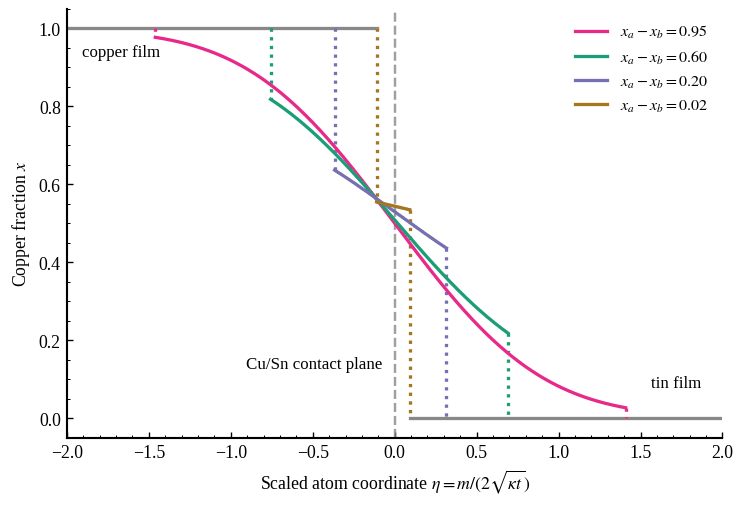

**Exercise**

A planar layer of Cu₆Sn₅ grows between pure copper and pure tin; Cu₃Sn is left out. The curves are similarity solutions for constant interdiffusion coefficient $D$ and fixed copper fractions $x_a$ and $x_b$ at the copper and tin walls. The coordinate $m$ counts moles of atoms per area from the contact plane, $t$ is time, and $\kappa=D/V^2$, with $V$ the layer's volume per mole of atoms. The 0.60 range is artificially wide, so that the profile can be read.

1. Find the mean copper fraction of the teal layer without reading any composition. Then check it against the curve.
2. At the same $t$, a conservative solver stops its interface iteration early. It leaves the teal copper wall in place but puts the tin wall at $\eta=1.0$. All transfers between cells still cancel, and no copper enters the tin film. What is the mean copper fraction now? Do the copper and tin inventories reveal the error? What does?

**Solution**

**1.** The teal dotted lines stand at $\eta\approx-0.76$ and $0.69$. Everything between the left one and the contact plane was once pure copper, so the film has given up 0.76 units of copper, in units of $2\sqrt{\kappa t}$. All of it is now in the layer, which is $0.76+0.69=1.45$ units wide:

$$\bar x=\frac{0.76}{1.45}\approx0.52.$$

For the check, read the curve at both walls and halfway between them, near $\eta=-0.03$. Simpson's rule gives

$$\bar x\approx\frac{0.82+4(0.52)+0.22}{6}=0.52.$$

On the figure, the area between the teal curve and $x=1$ left of the dashed line equals the area under the curve right of it. Copper missing on one side is found on the other.

**2.** The film has still supplied 0.76 units, now spread over 1.76:

$$\bar x=\frac{0.76}{1.76}\approx0.43.$$

The copper account closes. So does the tin account: the tin film has lost 1.0 unit, and the layer holds $1.76-0.76=1.0$. Moving the wall changes the shape of the copper area under the profile, but not its size. Even the new mean lies between the teal wall compositions, so it raises no alarm.

The error shows at the walls. The imposed displacements fix the wall fluxes, and the profile computed with them no longer meets the walls at the prescribed $x_a$ and $x_b$. This mismatch is what the iteration has to remove, and its tolerance must be set against $x_a-x_b$. An error of 0.01 in that difference is under 2% of the driving difference for the teal layer, but half of it for the olive one.